# Margin comments on a dropped muon mass in $e^-e^+\to\mu^-\mu^+$

**The result and its assumption.** Take pure QED in natural units and write $d\sigma=d\sigma_{\rm Born}(1+\delta_{\rm even}+\delta_{\rm odd})$, where parity refers to $\cos\theta\to-\cos\theta$ and $\theta$ is the centre-of-mass angle between $e^-$ and $\mu^-$. For $s,|t|,|u|$ far above the squared lepton masses, the two box diagrams interfere with the Born term to give the infrared part

$$-\frac{2\alpha}{\pi}\ln\frac tu\,\ln\frac{s}{\lambda^2},$$

with photon mass $\lambda$. Adding soft photons of energy below $\Delta E$ gives

$$\delta_{\rm log}=\frac{8\alpha}{\pi}\ln\tan\frac\theta2\,\ln\frac{\Delta E}{E},\qquad E=\frac{\sqrt s}{2}.$$

The assumption examined here is that the muon mass $M$ can be dropped. The premises $m_e\to0$ and $\lambda\ll\Delta E\ll E$ stay.

**Where the mass enters.** The boxes do not depend on $\Delta E$, so real emission fixes the coefficient of $\ln\Delta E$. With $e^-(p_1)\,e^+(p_2)\to\mu^-(p_3)\,\mu^+(p_4)$ and metric $(+,-,-,-)$, the emission probability is

$$-e^2\!\int\!\frac{d^3k}{(2\pi)^3\,2\omega}\left(\frac{p_3}{p_3k}-\frac{p_4}{p_4k}-\frac{p_1}{p_1k}+\frac{p_2}{p_2k}\right)^2 .$$

The odd part comes from electron–muon cross terms. Reversing the photon direction equates the pairs 13 and 24, and likewise 14 and 23. With $e^2=4\pi\alpha$ and $n=k/\omega$,

$$\frac{d\delta_{\rm odd}}{d\ln\Delta E}=\frac{4\alpha}{\pi}\Lambda,\qquad
\Lambda=\int\!\frac{d\Omega}{4\pi}\left[\frac{p_1p_3}{(p_1n)(p_3n)}-\frac{p_1p_4}{(p_1n)(p_4n)}\right].$$

**The skipped integral.** Let $\beta=\sqrt{1-4M^2/s}$, $a=1-\beta\cos\theta$, $b=1+\beta\cos\theta$, and let $w$ be one minus the cosine of the photon's angle to the electron. Averaging over azimuth and cutting out a cone $w<\eta$, the first term becomes

$$\frac12\int_\eta^2\!\frac{a\,dw}{w\sqrt{a^2+2\beta(\cos\theta-\beta)w+\beta^2w^2}}
=\frac12\ln\frac{2a^2}{\eta(1-\beta^2)}+O(\eta).$$

The second term follows from $a\leftrightarrow b$. In the difference both $\eta$ and the collinear factor $1-\beta^2$ cancel:

$$\Lambda=\ln\frac{1-\beta\cos\theta}{1+\beta\cos\theta}=\ln\frac{M^2-t}{M^2-u}.$$

For $M\to0$ this is $\ln(t/u)=2\ln\tan(\theta/2)$, as in $\delta_{\rm log}$.

**The first correction.** Inserting $\beta=1-2M^2/s+\dots$ at fixed $\theta$ gives

$$\Delta\delta_{\rm log}=\frac{16\alpha}{\pi}\,\frac{M^2\cos\theta}{s\,\sin^2\theta}\,\ln\frac{\Delta E}{E}.$$

Since $tu/s^2=\sin^2\theta/4$ in the massless limit, the mass enters through $M^2s/(tu)$. A large $s$ is therefore not enough: $|t|$ and $|u|$ must also be large. The correction has the opposite sign to $\delta_{\rm log}$, because $\cos\theta$ and $\ln\tan(\theta/2)$ have opposite signs.

**Its size.** Take $\sqrt s=$ 1.02 GeV, $\Delta E/E=$ 0.01 and an assumed muon mass $M=$ 0.106 GeV.

| $\theta$ | massless $\delta_{\rm log}$ (%) | first correction (%) | correction from the full $\Lambda$ (%) |
|---|---|---|---|
| 60° | 4.70 | −0.123 | −0.124 |
| 30° | 11.3 | −0.640 | −0.609 |

Relative to the massless term, the first correction is −2.62 % at 60° and −5.68 % at 30°. These figures concern the logarithmic term normalised at $\Delta E=E$; mass corrections to the part independent of $\Delta E$ are not included.

Expanding $\Lambda$ to first order in $M^2/s$ at fixed $\theta$ gives the first correction, which is plotted here against $\theta$ together with the correction from the full $\Lambda$, for $\sqrt s=$ 1.02 GeV, $\Delta E/E=$ 0.01 and $M=$ 0.106 GeV. The two curves nearly coincide at wide angles. Towards the forward direction both grow in magnitude, but the first correction grows faster and increasingly overestimates the effect of the mass.

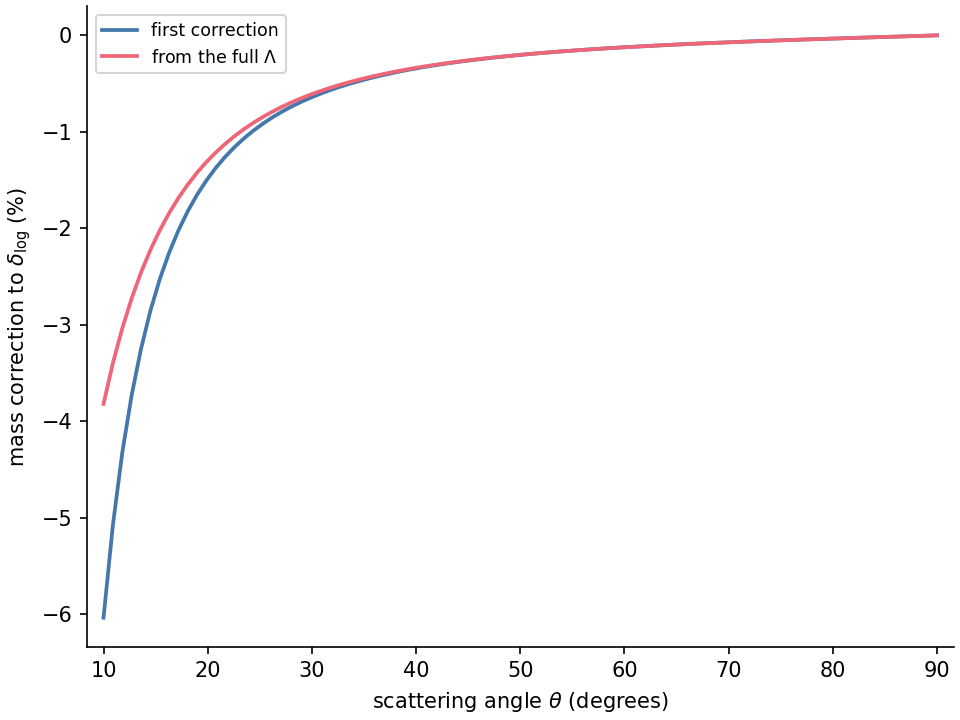

